Two nodal cells from triple exchanges: Slater and paired functions

1. Premises and conventions

I put fermions in a periodic cube of side L in d dimensions and measure lengths in units of L/2π. Each coordinate is then an angle modulo 2π, and the plane waves are exp(i n·r) with n an integer vector. I begin with N ≥ 3 particles of one spin, in the configuration R = (r₁, …, r_N). The configuration PR has particle P(j) where R had particle j. Products of permutations act from right to left, and the three-cycle (1 2 3) sends 1 to 2, 2 to 3 and 3 to 1. The wave function is real, continuous, not identically zero, and antisymmetric:

Ψ(PR) = sgn(P) Ψ(R).   (1)

The node is the set where Ψ = 0, and a nodal cell is a connected component of the rest. A continuous path on which Ψ ≠ 0 is node-avoiding. Cells are open, so two configurations share a cell if and only if such a path joins them. A fixed-node walk, meaning a continuous walk forbidden to cross the node, stays in one cell. A positive Jastrow factor leaves the node, and hence the cells, unchanged.

2. Counting cells with permutations

By (1), permutations map cells onto cells. I say that Ψ has the tiling property if every cell is a permuted image of one cell.

I choose R₀ with Ψ(R₀) ≠ 0, call its cell C, and let G be the group of permutations that map C onto itself. Thus P belongs to G if and only if a node-avoiding path joins R₀ to PR₀. When P is a three-cycle I call that path a triple exchange.

The sign of Ψ is constant on C, so by (1) G lies in the group A_N of even permutations, which has N!/2 elements. Two images PC and QC coincide when Q⁻¹P is in G, and are disjoint otherwise. Therefore

number of distinct images of C = N!/|G| ≥ 2.   (2)

With tiling, (2) counts all the cells, and there are exactly two if and only if G = A_N.

3. Linked three-cycles generate all even permutations

I call two labels linked if they are equal or are joined by a chain of three-cycles of G in which successive members share a label. This divides the labels into classes. I claim that G = A_N if there is a single class.

Let S be a set of at least three labels such that G contains all even permutations of S. The labels of one three-cycle of G form such a set, since its powers are the even permutations of three objects. If S does not contain every label, linking supplies a three-cycle τ in G with labels both inside and outside S.

Suppose first that τ has two labels in S and one, j, outside. Together with the even permutations of S, it generates a group of even permutations that can carry j to any of the |S| + 1 labels of the enlarged set. At least |S|!/2 of its elements fix j. By the orbit-stabiliser theorem its order is at least (|S| + 1)!/2, so it contains all even permutations of the enlarged set.

Suppose instead that τ has one label in S. I number the labels so that S contains 1, 2, 3 and τ = (1 j k). Then G contains τ(1 2 3)τ⁻¹ = (j 2 3), and the first case applies.

In either case S grows by one label. Repeating the step proves the claim, and (2) gives the criterion: with tiling, if all particles are linked by triple exchanges, there are exactly two nodal cells.

4. Tiling for a nondegenerate ground state

Let H = −½ Σⱼ ∇ⱼ² + V(R), in units that absorb ħ and the mass, with V real, smooth and symmetric under permutations. Let Ψ be its lowest antisymmetric eigenfunction, with energy E, and assume that this level is nondegenerate.

Let Ω be the union of all images of C. I define χ = Ψ in Ω and χ = 0 elsewhere. Since Ω is invariant under permutations, χ is antisymmetric. Since Ψ is smooth and vanishes on the boundary of Ω, χ is Lipschitz continuous, with gradient ∇Ψ in Ω and zero almost everywhere outside. I multiply HΨ = EΨ by χ and integrate by parts over the periodic configuration space:

∫ (½ ∇χ·∇Ψ + VχΨ) dR = E ∫ χΨ dR.   (3)

In each integrand Ψ may be replaced by χ, so χ has energy expectation E. By the variational principle χ is an antisymmetric ground state, and nondegeneracy makes it a multiple of Ψ. The two agree on C, so χ = Ψ. No cell lies outside Ω, which is the tiling property.

5. Closed shells of free fermions

I set V = 0 and occupy the set K of all integer vectors with |n|² ≤ ν, where ν ≥ 1. Any other choice of N = |K| plane waves has higher kinetic energy, so the ground state is nondegenerate and tiles. As real orbitals I take 1 and, for each pair ±n ≠ 0 in K, √2 cos n·r and √2 sin n·r. Row j of the matrix U(R) holds these orbitals at rⱼ, and the wave function is D(R) = det U(R). It vanishes if and only if some nonzero combination f of the occupied plane waves vanishes at all N positions.

Step 1: configurations off the node. I define a stacked configuration by induction on d. In one dimension K runs from −q to q, and any 2q + 1 distinct points are stacked. In d dimensions I cut K into slices Kⱼ on which the last component of n equals j. Each slice is a ball of integer vectors in d − 1 dimensions, and Kⱼ = K₋ⱼ. A stacked configuration has, for each j, a stacked configuration of Kⱼ in the hyperplane where the last coordinate z equals zⱼ, with all zⱼ distinct.

I show that an f vanishing on a stacked configuration is zero. In one dimension, exp(iqx) f is a polynomial of degree at most 2q in exp(ix), so 2q + 1 distinct zeros force f = 0. In d dimensions I write

f = Σₖ exp(i k·ρ) fₖ(z),   (4)

where k and ρ collect the first d − 1 components of n and r. Each fₖ is a trigonometric polynomial of degree at most q(k), the largest j for which k lies in Kⱼ.

On the plane z₀ the result for d − 1 dimensions gives fₖ(z₀) = 0 for all k. The fₖ with q(k) = 0 are constants and so vanish. The surviving k belong to K₁, and the same argument on the planes z₁ and z₋₁ gives fₖ(z₁) = fₖ(z₋₁) = 0. The fₖ with q(k) = 1 now have three zeros and vanish. At stage j, those with q(k) = j have 2j + 1 zeros and vanish. Hence f = 0, and D ≠ 0 on every stacked configuration.

Step 2: exchanges along lines. I label the particles by the vectors of K. For R₀ I put particle n at 2πn/(2m + 1), where m is the largest component occurring in K. This configuration is stacked for every ordering of the axes. A line is the set of all labels that agree in every component but a chosen one.

I slide the particles of one line forward round the periodic cube, each to the place of the next, keeping them distinct. With that axis ordered first, the configuration stays stacked throughout. So the cyclic permutation of every line belongs to G.

Step 3: a three-cycle. For d ≥ 2, let g and h be the cycles of the lines through the central label o along the first and second axes. They share the single label o. Let t be the transposition (o g(o)). Conjugating h by g replaces o by g(o) in the cycle h and changes nothing else, so ghg⁻¹ = tht. Therefore

ghg⁻¹h⁻¹ = t(hth⁻¹) = (o g(o)) (h(o) g(o)).   (5)

Two transpositions sharing one label multiply to a three-cycle. Thus G contains a three-cycle on o, g(o) and h(o), which do not lie on one line.

Step 4: linking. Let T be the class of these three labels. Conjugation takes three-cycles of G to three-cycles of G, so each element of G maps classes onto classes. The cycle of any line fixes at least one of the three labels and therefore maps T onto itself. It follows that a line which meets T lies wholly in T.

I can reach any n in K from o by switching on its components one at a time. Each move follows a line and stays in K, so T contains every label. By section 3, the closed-shell determinant has exactly two nodal cells for d ≥ 2.

For d = 1, step 1 and antisymmetry show that D vanishes if and only if two particles coincide. Node-avoiding paths then preserve the cyclic order, G consists of the N cyclic shifts, and (2) gives (N − 1)! cells.

6. Two spins: four cells for the Slater product

From here on d ≥ 2. I take N up electrons at R and N down electrons at R′, each set filling K. The Slater function is

Ψ₀(R, R′) = D(R) D(R′).   (6)

It is nonzero where both factors are nonzero. The connected components of a product of sets are the products of their components, so Ψ₀ has four cells. The signs of the two determinants label them: (+,+), (−,−), (+,−) and (−,+). The first two carry the same sign of Ψ₀, but any path between them takes each determinant through zero.

For a general function of R and R′, antisymmetric in each, the relevant permutations are the (N!)² pairs (P, Q), which multiply the function by sgn(P) sgn(Q). I now let G be the group of pairs that preserve the cell of (R₀, R₀). The argument of section 2 gives

number of distinct images = (N!)²/|G|.   (7)

If triple exchanges link all up electrons and, separately, all down electrons, G contains the (N!/2)² pairs with P and Q both even. Pairs of opposite parity reverse the sign and are excluded. That leaves two possibilities.

If G contains no odd-odd pair, (7) gives four, as for Ψ₀. If it contains one, multiplication by the even-even pairs produces all odd-odd pairs. Then |G| = (N!)²/2, and (7) gives two. One node-avoiding path that exchanges an up pair and a down pair simultaneously therefore reduces the four images of the reference cell to two. With tiling, these are all the cells.

7. Pairing opens the double exchange

I define the BCS function of fixed particle number as the determinant of a pair orbital:

Ψε(R, R′) = det M,   Mⱼₖ = φ(rⱼ − r′ₖ),   φ(r) = Σₙ λₙ exp(i n·r).   (8)

I take λₙ = 1 in K and λₙ = εbₙ outside, with ε ≥ 0, bₙ = b₋ₙ > 0 and Σ bₙ finite. At ε = 0 the addition theorem for the cosine gives M = U(R)U(R′)ᵀ, so (8) reduces to (6).

The triple exchanges survive at small ε. Finitely many of them suffice to link the particles of each spin. These paths form a compact set, on which |Ψ₀| has a positive minimum. The pair orbital changes by at most ε Σ bₙ, so Ψε tends uniformly to Ψ₀. Hence there is an ε₀ > 0 below which all these paths remain node-avoiding.

For the double exchange I put each down electron at the position of its up partner, R′ = R. For any complex vector v,

Σⱼₖ vⱼ* Mⱼₖ vₖ = Σₙ λₙ |Σₖ vₖ exp(−i n·rₖ)|² ≥ 0.   (9)

For ε > 0, equality requires Σₖ vₖ f(rₖ) = 0 for every trigonometric polynomial f. Suppose the positions are distinct, and let α run over the Cartesian components. For a given j, I choose for f the product over k ≠ j of Σα [1 − cos (r − rₖ)α]. It vanishes at every position except rⱼ, so vⱼ = 0. Thus M is positive definite, and

Ψε(R, R) > 0 whenever ε > 0 and the rⱼ are distinct.   (10)

For d ≥ 2 the periodic cube remains connected when finitely many points are removed. I can therefore move particle 1 to a free spot, particle 2 to the old place of 1, and particle 1 to the old place of 2, without a collision. When both spins follow this path together, (10) makes it a node-avoiding double exchange.

For 0 < ε < ε₀, the cell of (R₀, R₀) consequently has exactly two images, one of each sign. Section 4 concerned eigenfunctions, so for the trial function (8) tiling is a separate premise. With that premise, Ψε has exactly two cells.

Without it I obtain a statement about volume. I cover any compact subset of the four Slater cells by finitely many closed balls within those cells, and join each ball by a path in its cell to a permuted image of (R₀, R₀). On this compact union |Ψ₀| has a positive minimum, so for small enough ε the subset lies in the two cells just found. The node of Ψ₀ has zero volume, being the zero set of a nonzero trigonometric polynomial. The total volume of any further cells therefore tends to zero as ε → 0.

To include like-spin pairing, I form the antisymmetric matrix with block rows (X↑, M) and (−Mᵀ, X↓). The blocks X↑ and X↓ hold the values of a real, continuous, odd pair orbital ξ at the like-spin separations. The Pfaffian changes sign under a like-spin transposition, and at ξ = 0 it equals det M up to a constant sign. At fixed ε between 0 and ε₀, the same compactness argument keeps the triple exchanges and the double exchange open for sufficiently small max |ξ|. With tiling, this Pfaffian also has two cells.

8. Fourteen electrons in three dimensions

I take d = 3 and ν = 1, so K holds the zero vector and the six unit vectors, and N = 7 for each spin. I set bₙ = 1 on the twelve vectors with |n|² = 2 and bₙ = 0 beyond them:

φ = 1 + 2(cos x + cos y + cos z) + 4ε(cos x cos y + cos y cos z + cos z cos x).   (11)

Because some bₙ now vanish, I check the paths directly, for every ε > 0.

With a = 2π/3, the configuration R₀ has particle 1 at the origin, particles 2 and 3 at ±a on the x axis, 4 and 5 at ±a on the y axis, and 6 and 7 at ±a on the z axis. I write cα and sα for the cosine and sine of coordinate α. The columns of U are 1, followed by √2cα and √2sα for α = x, y, z.

Let particles 2 and 3 lie more generally at ±(X, Y, Z). Subtracting the first row of U from the others makes it block triangular. Its three 2 × 2 blocks have determinants 4 sin w (1 − cos w), with w = X, a, a. At w = a this is 3√3, so

D = 4·3³ sin X (1 − cos X),   D(R₀)² = 3⁹.   (12)

Triple exchanges. Starting from R₀, I shift particles 1, 2, 3 together along x by an amount growing from 0 to a. If I subtract the constant orbital so that the y and z cosine columns hold √2(cα − 1), these three rows vanish in all y and z columns. The shift rotates their x cosine and sine entries, so D is constant. The same holds on the other axes. The resulting cycles (1 2 3), (1 4 5) and (1 6 7), with their inverses, link all seven particles.

On these paths every electron stays on a coordinate axis, where for α ≠ β

cαcβ = cα + cβ − 1,   sαcβ = sα,   sαsβ = 0.   (13)

The twelve added real orbitals are 2cαcβ, 2sαcβ, 2cαsβ and 2sαsβ for the three pairs of axes. By (13) they reduce to combinations of the seven occupied ones. With their coefficients as the rows of a matrix B, I have M = U(R)(1 + εBᵀB)U(R′)ᵀ.

Each orbital √2sα occurs in two rows with coefficient √2, giving BᵀB the eigenvalue 4 three times. On the constant and the three cosines, the nonzero rows are (−2, √2, √2, 0), (−2, 0, √2, √2) and (−2, √2, 0, √2). Their squared lengths are 8 and their mutual scalar products are 6, so the remaining nonzero eigenvalues are 20, 2 and 2. Hence, on the axes,

Ψε = Γ D(R) D(R′),   Γ = (1 + 4ε)³(1 + 2ε)²(1 + 20ε).   (14)

Along each triple exchange of either spin, with the other spin held at R₀, Ψε keeps the positive value 3⁹Γ.

Double exchange. For both spins I move particles 2 and 3 along ±a(cos θ, sin θ, sin θ), with θ running from 0 to π. This interchanges them. By (12), with X = a cos θ,

Ψ₀(θ)/Ψ₀(0) = (16/27) sin²X (1 − cos X)².   (15)

The single zero is at θ = π/2. At every other θ the matrix U is invertible, so the terms of (9) from K already make M positive definite.

At θ = π/2 the seven positions lie in the plane x = 0, on the 3 × 3 grid where y and z take the values 0 and ±a. The two sites (y, z) = ±(a, −a) are empty. In this plane

φ = 3 + 2(1 + 2ε)(cos y + cos z) + 4ε cos y cos z.

The 9 × 9 matrix of φ on the full grid is diagonalised by plane waves. Its eigenvalues are 27 once, 9(1 + 2ε) four times and 9ε four times, so its determinant is 3¹⁹ε⁴(1 + 2ε)⁴. Summing the plane waves with the reciprocal eigenvalues gives the diagonal element γ₀ of its inverse and the element γ₁ between the empty sites:

γ₀ = 3⁻⁴ [1/3 + 4/(1 + 2ε) + 4/ε],
γ₁ = 3⁻⁴ [1/3 − 2/(1 + 2ε) + 1/ε].

By Jacobi's theorem on complementary minors, the determinant on the occupied sites is the full determinant times γ₀² − γ₁². This gives

Ψε(π/2) = 3¹¹ ε²(1 + 2ε)²(1 + 4ε)(15 + 38ε + 4ε²).   (16)

It is positive for every ε > 0, so the whole path avoids the node. Dividing by the starting value 3⁹Γ, I find

Ψε(π/2)/Ψε(0) = 9ε²(15 + 38ε + 4ε²)/[(1 + 4ε)²(1 + 20ε)].   (17)

Numbers. For the model pair orbital (11) I assume ε = 0.1, which gives Γ = 11.9. The table lists each function divided by its value at θ = 0. The Slater column comes from (15), and the paired column from the determinant (8), with (17) at the midpoint. Reflection in x gives the same values at π − θ.

θ         Slater        paired
0         1             1
π/6       0.859         0.945
π/3       0.111         0.582
5π/12     0.00324         0.390
π/2       0             0.288

Of the 2.54 × 10⁷ like-spin permutations, 6.35 × 10⁶ preserve a cell of the Slater function, which has four cells. The paired function crosses the midpoint of the double exchange at 28.8 percent of its starting value, and the number preserving its reference cell doubles to 1.27 × 10⁷. That cell has two images, one positive and one negative, and under the tiling premise these are all the cells of the paired fourteen-electron function.

How far from zero does pairing keep the wave function along the double exchange? I plot the fourteen-electron function, divided by its starting value, against θ/π for the Slater product and for the pair orbital (11), with the assumed ε = 0.1 and with one smaller and one larger value. The Slater curve touches zero at θ = π/2, whereas each paired curve stays positive throughout and crosses the midpoint higher the larger ε is.

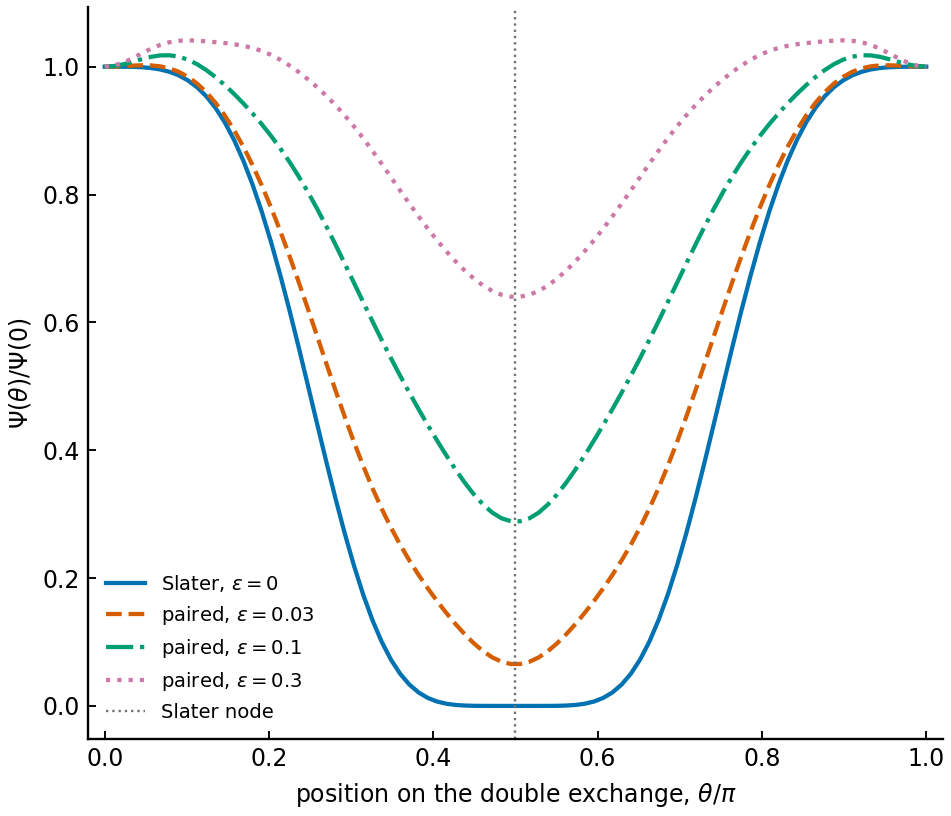

